\section*{Velocity renormalisation and the first magic angle of twisted bilayer graphene}

\textbf{Lecturer.} Take two graphene layers twisted by an angle $\theta$. Near one valley each layer has a Dirac cone of velocity $v$, and tunnelling couples the cones. The claim is that the cone keeps its linear form with a new velocity $v^*$:
\begin{equation}
\frac{v^*}{v}=\frac{1-3x^2}{1+6x^2},\qquad x=\frac{w}{\hbar v k_\theta},\qquad k_\theta=2|\mathbf K|\sin\frac{\theta}{2}.
\end{equation}
Here $w$ is the tunnelling energy and $|\mathbf K|$ is the distance of the valley from the zone centre. An angle at which $v^*$ vanishes is called magic.

\textbf{Student.} A claim about which Hamiltonian? I want the model before the answer.

\subsection*{The model}

\textbf{Lecturer.} Put the valley of layer 1 at $|\mathbf K|(\cos\frac{\theta}{2},-\sin\frac{\theta}{2})$ and that of layer 2 at $|\mathbf K|(\cos\frac{\theta}{2},\sin\frac{\theta}{2})$. Their difference is $\mathbf q_1=(0,-k_\theta)$, which explains the factor $2\sin(\theta/2)$. Rotations of $\mathbf q_1$ by $2\pi/3$ and $4\pi/3$ give $\mathbf q_2$ and $\mathbf q_3$. A state of layer 1 at wavevector $\mathbf k$ from its valley tunnels to three states of layer 2, at $\mathbf k+\mathbf q_j$ from the valley of layer 2.

The lowest momentum-shell truncation keeps these four wavevectors: one centre and three satellites. Each carries a two-component sublattice spinor, so the matrix is eight by eight.

\textbf{Student.} And the tunnelling matrices?

\textbf{Lecturer.} Measure wavevectors in units of $k_\theta$ and energies in units of $\hbar v k_\theta$, from the common Dirac energy of the layers. Write $\boldsymbol\kappa=\mathbf k/k_\theta$, $\mathbf e_j=\mathbf q_j/k_\theta$ and $\varepsilon=E/(\hbar v k_\theta)$. The tunnelling matrices are $x\,t_j$ with
\begin{equation}
t_j=1+\nu_j,\qquad \nu_j=\boldsymbol\sigma\cdot\mathbf n_j,\qquad \mathbf n_j=(\cos\phi_j,\sin\phi_j),
\end{equation}
and $\phi_j=0,\,2\pi/3,\,4\pi/3$. The diagonal elements of $t_j$ describe AA tunnelling and the off-diagonal ones AB tunnelling. Both have modulus one, which expresses equal strengths $w$. Both layers use the same Pauli matrices, so the small rotation of the spinor axes is left out of the model.

With $\rho_j=\boldsymbol\sigma\cdot\mathbf e_j$ the eigenvalue equations are
\begin{equation}
\varepsilon\psi_0=\boldsymbol\sigma\cdot\boldsymbol\kappa\,\psi_0+x\sum_{j=1}^{3}t_j\psi_j,
\end{equation}
\begin{equation}
\varepsilon\psi_j=(\boldsymbol\sigma\cdot\boldsymbol\kappa+\rho_j)\psi_j+x\,t_j\psi_0 .
\end{equation}

\textbf{Student.} What makes this matrix tractable?

\textbf{Lecturer.} Two facts of geometry. First, $\mathbf e_1=(0,-1)$ is perpendicular to $\mathbf n_1=(1,0)$, and the common rotations preserve that for $j=2,3$. Perpendicular unit vectors give anticommuting matrices:
\begin{equation}
\nu_j^2=\rho_j^2=1,\qquad \nu_j\rho_j=-\rho_j\nu_j .
\end{equation}
Second, the three directions $\mathbf n_j$ are evenly spaced. The sums of $\cos\phi_j$, $\sin\phi_j$ and $\cos\phi_j\sin\phi_j$ vanish, while those of $\cos^2\phi_j$ and $\sin^2\phi_j$ are $3/2$. Hence
\begin{equation}
\sum_j\nu_j=0,\qquad \sum_j s_j=0,\qquad \sum_j s_j\nu_j=\frac32\,\boldsymbol\sigma\cdot\boldsymbol\kappa,\qquad s_j=\mathbf n_j\cdot\boldsymbol\kappa .
\end{equation}

\subsection*{First derivation: zero modes and perturbation theory}

\textbf{Lecturer.} Set $\boldsymbol\kappa=0$ and look for states with $\varepsilon=0$. The satellite equation reads $\rho_j\psi_j=-x\,t_j\psi_0$. Since $\rho_j^2=1$,
\begin{equation}
\psi_j=-x\,\rho_j t_j\psi_0 .
\end{equation}

\textbf{Student.} You still have to satisfy the centre equation. Why should tunnelling leave the Dirac point at zero energy?

\textbf{Lecturer.} Insert $\psi_j$ into the centre equation. It requires $-x^2\sum_j t_j\rho_jt_j\psi_0=0$. Moving $\rho_j$ to the left reverses the sign of $\nu_j$, so
\begin{equation}
t_j\rho_jt_j=\rho_j(1-\nu_j)(1+\nu_j)=\rho_j(1-\nu_j^2)=0 .
\end{equation}
Each term vanishes separately, for every $\psi_0$.

\textbf{Student.} Could there be further zero modes? Degenerate perturbation theory needs the whole zero-energy space.

\textbf{Lecturer.} The satellite equation fixes $\psi_j$ once $\psi_0$ is chosen. The zero-energy space therefore has the dimension of the space of $\psi_0$, which is two. The other six eigenvalues at $\boldsymbol\kappa=0$ are nonzero.

Next comes the norm. A satellite contributes
\begin{equation}
\psi_j^\dagger\psi_j=x^2\psi_0^\dagger t_j\rho_j^2t_j\psi_0=x^2\psi_0^\dagger t_j^2\psi_0=2x^2\psi_0^\dagger(1+\nu_j)\psi_0 .
\end{equation}
Summing over $j$ removes $\nu_j$, and the total norm is
\begin{equation}
\psi_0^\dagger\psi_0+\sum_j\psi_j^\dagger\psi_j=(1+6x^2)\,\psi_0^\dagger\psi_0 .
\end{equation}
The same factor multiplies the overlap of two different zero modes, so orthogonal choices of $\psi_0$ give orthogonal zero modes.

\textbf{Student.} That gives the denominator. Where does the minus sign in the numerator come from, if every wavevector has the same Dirac velocity?

\textbf{Lecturer.} From the spinors on the satellites. At small $\boldsymbol\kappa$ the perturbation is $\boldsymbol\sigma\cdot\boldsymbol\kappa$ on all four wavevectors. Resolve it along the two perpendicular directions:
\begin{equation}
\boldsymbol\sigma\cdot\boldsymbol\kappa=s_j\nu_j+p_j\rho_j,\qquad p_j=\mathbf e_j\cdot\boldsymbol\kappa .
\end{equation}
Between zero modes, satellite $j$ contributes the operator
\begin{equation}
x^2t_j\rho_j(s_j\nu_j+p_j\rho_j)\rho_jt_j=x^2t_j(-s_j\nu_j+p_j\rho_j)t_j .
\end{equation}
The $p_j$ term vanishes by $t_j\rho_jt_j=0$. For the other, $t_j\nu_jt_j=\nu_jt_j^2=2\nu_j(1+\nu_j)=2(1+\nu_j)$. The satellites together give
\begin{equation}
-2x^2\sum_j s_j(1+\nu_j)=-3x^2\,\boldsymbol\sigma\cdot\boldsymbol\kappa .
\end{equation}
Add the centre term and divide by the norm factor. The first-order effective Hamiltonian is
\begin{equation}
H_{\mathrm{eff}}=\hbar v\,\frac{1-3x^2}{1+6x^2}\,\boldsymbol\sigma\cdot\mathbf k .
\end{equation}
Its eigenvalues are $\pm\hbar v^*|\mathbf k|$ with the stated $v^*$.

\textbf{Student.} So the satellites work against the centre?

\textbf{Lecturer.} Yes. They carry a share $6x^2/(1+6x^2)$ of the probability and contribute $-3x^2/(1+6x^2)$ to the velocity ratio. Per unit of probability that is $-1/2$, against $+1$ for the centre. The velocity vanishes when the two contributions cancel.

\subsection*{Second derivation: the pole of the centre's Green function}

\textbf{Student.} I could suspect the projection onto zero modes. Can you get the velocity without zero modes and without normalising anything?

\textbf{Lecturer.} Keep $\varepsilon$ and $\boldsymbol\kappa$ finite and eliminate the satellites. The poles of the centre's Green function are then the energies. On satellite $j$ use the eigenvectors $|\pm_j\rangle$ of $\nu_j$, with eigenvalues $\pm1$. In this basis
\begin{equation}
t_j=2\,|+_j\rangle\langle +_j| ,
\end{equation}
so the centre couples to one spinor per satellite.

\textbf{Student.} But the Dirac term on the satellite mixes the two spinors.

\textbf{Lecturer.} It does, and that mixing is a two-level problem. The Dirac term is $s_j\nu_j+d_j\rho_j$ with $d_j=1+p_j$. Because $\rho_j$ anticommutes with $\nu_j$ and squares to one, it exchanges $|+_j\rangle$ and $|-_j\rangle$ up to a phase $\mathrm e^{\pm\mathrm i\chi_j}$. With amplitudes $a_j$ and $b_j$ on the two spinors,
\begin{equation}
(\varepsilon-s_j)a_j-d_j\mathrm e^{-\mathrm i\chi_j}b_j=2x\langle +_j|\psi_0\rangle,
\end{equation}
\begin{equation}
-d_j\mathrm e^{\mathrm i\chi_j}a_j+(\varepsilon+s_j)b_j=0 .
\end{equation}
The determinant of this pair is $\varepsilon^2-s_j^2-d_j^2=\varepsilon^2-|\boldsymbol\kappa+\mathbf e_j|^2$. Cramer's rule gives
\begin{equation}
a_j=2x\,g_j\langle +_j|\psi_0\rangle,\qquad g_j=\frac{\varepsilon+s_j}{\varepsilon^2-|\boldsymbol\kappa+\mathbf e_j|^2}.
\end{equation}

\textbf{Student.} What if the determinant vanishes?

\textbf{Lecturer.} Restrict to $|\boldsymbol\kappa|<1/2$ and $|\varepsilon|<1/2$. Then $|\boldsymbol\kappa+\mathbf e_j|\ge1-|\boldsymbol\kappa|>1/2>|\varepsilon|$, and the determinant is negative. It also follows that $\psi_0\neq0$ for every eigenstate in this window: with $\psi_0=0$ the pair of equations would force $a_j=b_j=0$.

Put $a_j$ back into the centre equation, using $|+_j\rangle\langle+_j|=(1+\nu_j)/2$:
\begin{equation}
\Bigl[\varepsilon-\boldsymbol\sigma\cdot\boldsymbol\kappa-2x^2\sum_j g_j(1+\nu_j)\Bigr]\psi_0=0 .
\end{equation}
The bracket is the inverse Green function of the centre. No expansion in $x$ or $\boldsymbol\kappa$ has been made so far.

\textbf{Student.} Now you expand?

\textbf{Lecturer.} In $\varepsilon$ and $\boldsymbol\kappa$ together, at fixed $x$. The numerator of $g_j$ is already of first order, so its denominator can be taken at zero order, where it equals $-1$:
\begin{equation}
g_j=-(\varepsilon+s_j)+\text{second-order terms}.
\end{equation}
The sum rules give
\begin{equation}
2x^2\sum_j(\varepsilon+s_j)(1+\nu_j)=6x^2\varepsilon+3x^2\,\boldsymbol\sigma\cdot\boldsymbol\kappa .
\end{equation}
To first order the centre equation becomes
\begin{equation}
\bigl[(1+6x^2)\,\varepsilon-(1-3x^2)\,\boldsymbol\sigma\cdot\boldsymbol\kappa\bigr]\psi_0=0 .
\end{equation}
Since $\boldsymbol\sigma\cdot\boldsymbol\kappa$ has eigenvalues $\pm|\boldsymbol\kappa|$, the poles lie at
\begin{equation}
\varepsilon=\pm\frac{1-3x^2}{1+6x^2}\,|\boldsymbol\kappa| .
\end{equation}

\textbf{Student.} The factor $1+6x^2$ was a norm before. What is it here?

\textbf{Lecturer.} The response of the inverse Green function to energy. Its reciprocal is the residue of the pole, the weight of the state on the centre. The factor $1-3x^2$ is the response to wavevector. The velocity is the ratio of the two responses.

\subsection*{The magic angle, and the bilayer at 5 degrees}

\textbf{Student.} The numerator vanishes at $x=1/\sqrt3$. Might the velocity vanish again at larger $x$?

\textbf{Lecturer.} Rewrite the ratio:
\begin{equation}
\frac{v^*}{v}=-\frac12+\frac{3}{2(1+6x^2)} .
\end{equation}
It falls steadily from $1$ at $x=0$ towards $-1/2$, so it crosses zero once for positive $x$. As $\theta$ decreases from $\pi$ towards zero, $k_\theta$ shrinks and $x$ grows. The first zero met on the way down is at
\begin{equation}
\theta_{\mathrm m}=2\arcsin\frac{\sqrt3\,w}{2\hbar v|\mathbf K|},
\end{equation}
provided the argument does not exceed one. This truncation has no second magic angle. Beyond the zero $v^*$ is negative: the speed is $|v^*|$, and the spinors $\psi_0$ of the upper and lower branches are exchanged.

\textbf{Student.} Give me numbers at 5 degrees.

\textbf{Lecturer.} For a model bilayer I assume $\hbar v=0.65$ eV\,nm, $|\mathbf K|=17$ nm$^{-1}$ and $w=0.1$ eV. The results belong to this model. They are:
\begin{itemize}
\item wavevector $k_\theta=1.48$ nm$^{-1}$ and energy $\hbar v k_\theta=0.964$ eV;
\item coupling $x=0.104$ and velocity ratio $v^*/v=0.909$;
\item weight on the centre $1/(1+6x^2)=0.939$;
\item magic angle $\theta_{\mathrm m}=0.898$ degrees.
\end{itemize}
The given twist lies above the magic angle. To make 5 degrees magic at the same $\hbar v$ and $|\mathbf K|$, the tunnelling energy would have to be $\hbar vk_\theta/\sqrt3=0.557$ eV.

\textbf{Student.} At such an $x$, why not expand in the tunnelling and stop at second order?

\textbf{Lecturer.} The expansion begins
\begin{equation}
\frac{v^*}{v}=1-9x^2+\cdots
\end{equation}
At 5 degrees these two terms give 0.903, against 0.909 from the full ratio. The danger lies in extrapolating. The two terms vanish at $x=1/3$, where the full ratio is
\begin{equation}
\frac{1-1/3}{1+2/3}=\frac25 .
\end{equation}
The zero at $x=1/3$ comes from cutting the series.

The velocity ratio $v^*/v$ is plotted against the coupling $x$, once from the full expression and once from the first two terms of its expansion. The curves lie close together at the coupling of the given twist, $x=0.104$, and then separate. The two-term curve crosses zero at $x=1/3$, the full ratio only at $x=1/\sqrt3$.

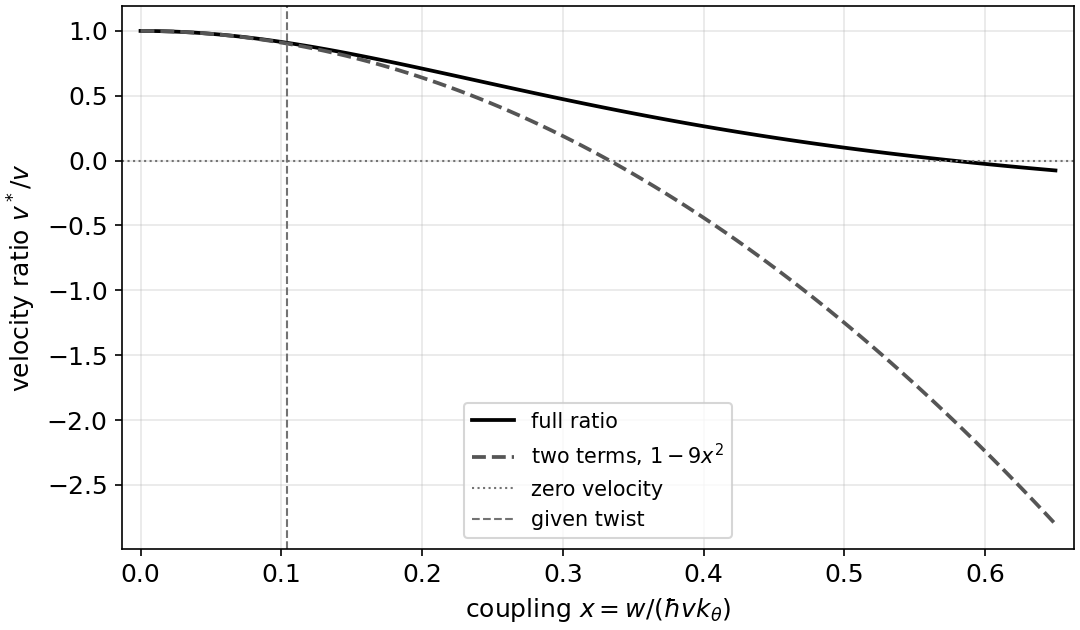

\textbf{Student.} Both of your derivations use the same sum rules. I want a check that doesn't.

\textbf{Lecturer.} Diagonalise the eight-by-eight matrix numerically at $\boldsymbol\kappa=(0.0001,0)$ and divide the lowest positive energy by $|\boldsymbol\kappa|$. At 5 degrees the quotient is 0.909. At $x=1/3$ it is 0.400, which supports $2/5$ and rules out zero. At $x=1/\sqrt3$ it is below one thousandth.

\subsection*{What each route assumes}

\textbf{Student.} Then which premises do the routes share, and which are their own?

\textbf{Lecturer.} Both share the model:
\begin{itemize}
\item linear Dirac cones of equal velocity, with no energy offset between the layers;
\item one valley, and the same Pauli matrices in both layers;
\item equal AA and AB tunnelling $w$, independent of $\mathbf k$;
\item one centre and its three nearest satellites.
\end{itemize}
Both also give the slope at the Dirac point, so they hold to first order in $|\mathbf k|/k_\theta$ at fixed $x$. Neither requires small $x$.

The first route assumes in addition that degenerate perturbation theory applies. That needs the complete zero-energy space at $\mathbf k=0$, separated from the other levels. We proved that it has two dimensions and that the other six levels are nonzero. The route also needs the norm of the zero modes.

The second route assumes that the satellites can be eliminated at the energy sought. That needs $\varepsilon$ to avoid the energies $\pm|\boldsymbol\kappa+\mathbf e_j|$ of the isolated satellites, which the window $|\boldsymbol\kappa|,|\varepsilon|<1/2$ secures. It then expands the inverse Green function in energy and wavevector together. It needs neither the zero modes nor their norm.

\textbf{Student.} And if the AA and AB strengths differ?

\textbf{Lecturer.} Then $t_j$ becomes $r+\nu_j$, with $w$ the AB strength and $r$ the ratio of AA to AB. The product $t_j\rho_jt_j$ becomes $(r^2-1)\rho_j$, which no longer vanishes term by term. Its sum over $j$ still vanishes, because $\sum_j\mathbf e_j=0$, so the zero modes survive. The norm factor becomes $1+3(1+r^2)x^2$, since $t_j^2=r^2+1+2r\nu_j$. At $r=1$ this returns $1+6x^2$, the value that enters the stated result.